# Why a quantum defect approaches its limit along a line

**The shift.** Take one electron bound to a fixed point charge $Z=50$, described by the Dirac equation without radiative corrections. Let $a=Z\alpha=0.365$, with $\alpha$ the fine-structure constant, and let $|\kappa|=j+\tfrac12$, here 1.

Close to the nucleus, relativity adds an attraction that varies as $1/r^2$, just as the centrifugal term does. The two merge, and the leading power of the radial wave at the origin changes from $r^{|\kappa|}$ to $r^{\gamma}$, with $\gamma=\sqrt{\kappa^2-a^2}$. Counting radial nodes from this new start replaces the integer $n$ by

$$N=n-(|\kappa|-\gamma).$$

The shift is the same for every level.

**The defect as it is read.** A quantum defect $\delta_n$ is usually taken from the binding energy, by writing that energy as $Z^2\mathrm{Ry}/(n-\delta_n)^2$, where Ry is the Rydberg energy. This is a nonrelativistic formula applied to a relativistic level. If $w$ is the binding energy in units of $mc^2$, the mismatch is, to leading order,

$$n-\delta_n = N\left(1+\tfrac34 w\right),\qquad w\approx\frac{a^2}{2N^2}.$$

The relative error falls as $1/N^2$, but it multiplies $N$, so what reaches the defect falls only as $1/N$:

$$\delta_n\approx(|\kappa|-\gamma)-\frac{3a^2}{8N}.$$

That is why $1/n$ is the natural horizontal axis in panel (a).

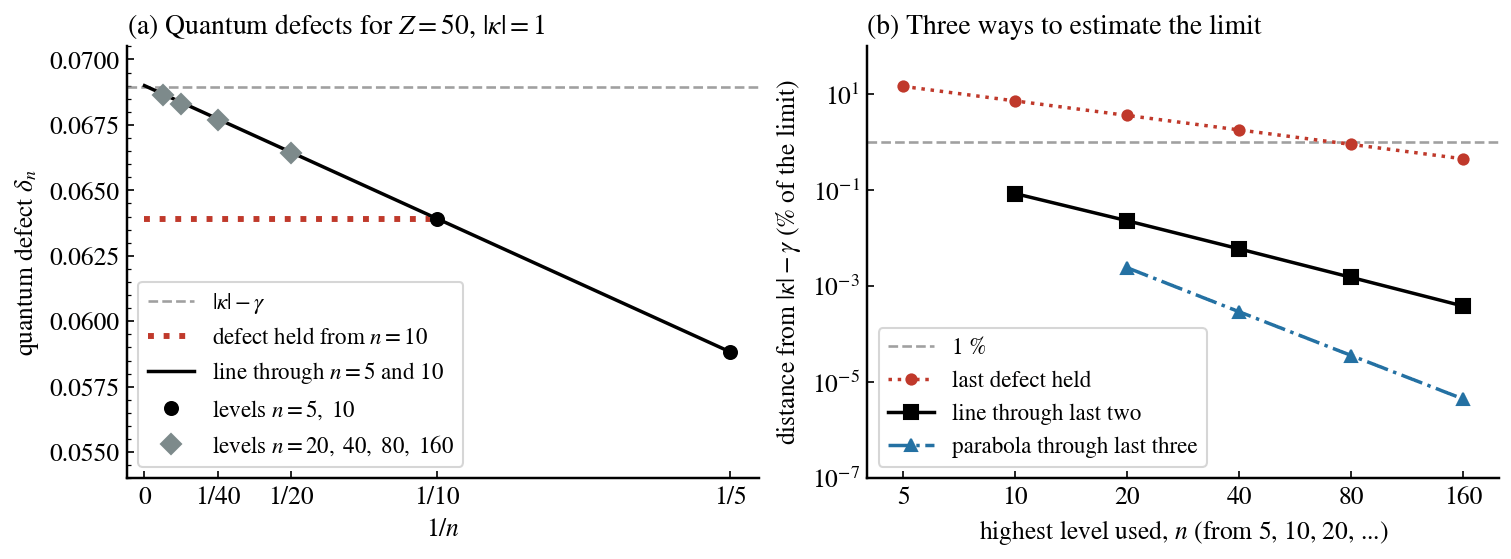

**The line.** In panel (a), read how far the black line falls between $1/n=0$ and $1/5$, and divide by $1/5$. The result should be close to $3a^2/8=0.050$. The slope therefore measures the mismatch between the two energy formulas, while the height at the left edge measures the shift made near the nucleus. The grey diamonds were not used to draw the line, yet they lie along it.

**Holding one defect.** The red dotted segment carries the $n=10$ value unchanged to $1/n=0$. Its vertical distance from the dashed line is the whole $1/N$ term. Since $|\kappa|-\gamma=a^2/(|\kappa|+\gamma)$, that distance as a fraction of the limit is

$$\frac{3a^2/(8n)}{a^2/(|\kappa|+\gamma)}=\frac{3(|\kappa|+\gamma)}{8n}\approx\frac{0.72}{n}.$$

This predicts a 1% error at $n\approx72$, which you can check where the red curve in panel (b) crosses the dashed line. The factor $a^2$ has cancelled. A weaker nuclear charge makes the defect much smaller, but hardly changes how high in $n$ one must go: as $Z$ becomes small, $\gamma\to1$ and the crossing moves only to $n\approx75$.

**Removing one term.** Now use two levels, $n/2$ and $n$. A straight line through them meets the left edge at $2\delta_n-\delta_{n/2}$, a combination in which the $1/n$ term cancels exactly. What survives comes from the difference between $N$ and $n$:

$$\frac1N\approx\frac1n+\frac{|\kappa|-\gamma}{n^2}.$$

This gives the defect a slight curvature. At $n=5$ it contributes only about 1.4% as much as the linear term, too little to notice as a bend in panel (a). In panel (b) it sets the height of the black squares. Compare the first black square with the last red circle: two low levels, extrapolated, come closer to the limit than a single level sixteen times higher than the upper of the two.

**Removing two terms.** A parabola through three levels cancels the $1/n^2$ term as well and leaves an error of order $1/n^3$. Each step to the right in panel (b) doubles $n$, so the errors should shrink by factors of about 2, 4 and 8 per step. On logarithmic axes these become three nearly straight lines of different steepness.

To see what the third level buys, go horizontally from the first blue triangle to the black line, and read the $n$ at which you arrive. That is how high the two-level method must climb to match a parabola that stops at $n=20$.

The three curves in panel (b) thus show one series in $1/n$ with none, one and two of its correction terms removed. The limit is already contained in the low levels, provided that their trend is extrapolated along with their values.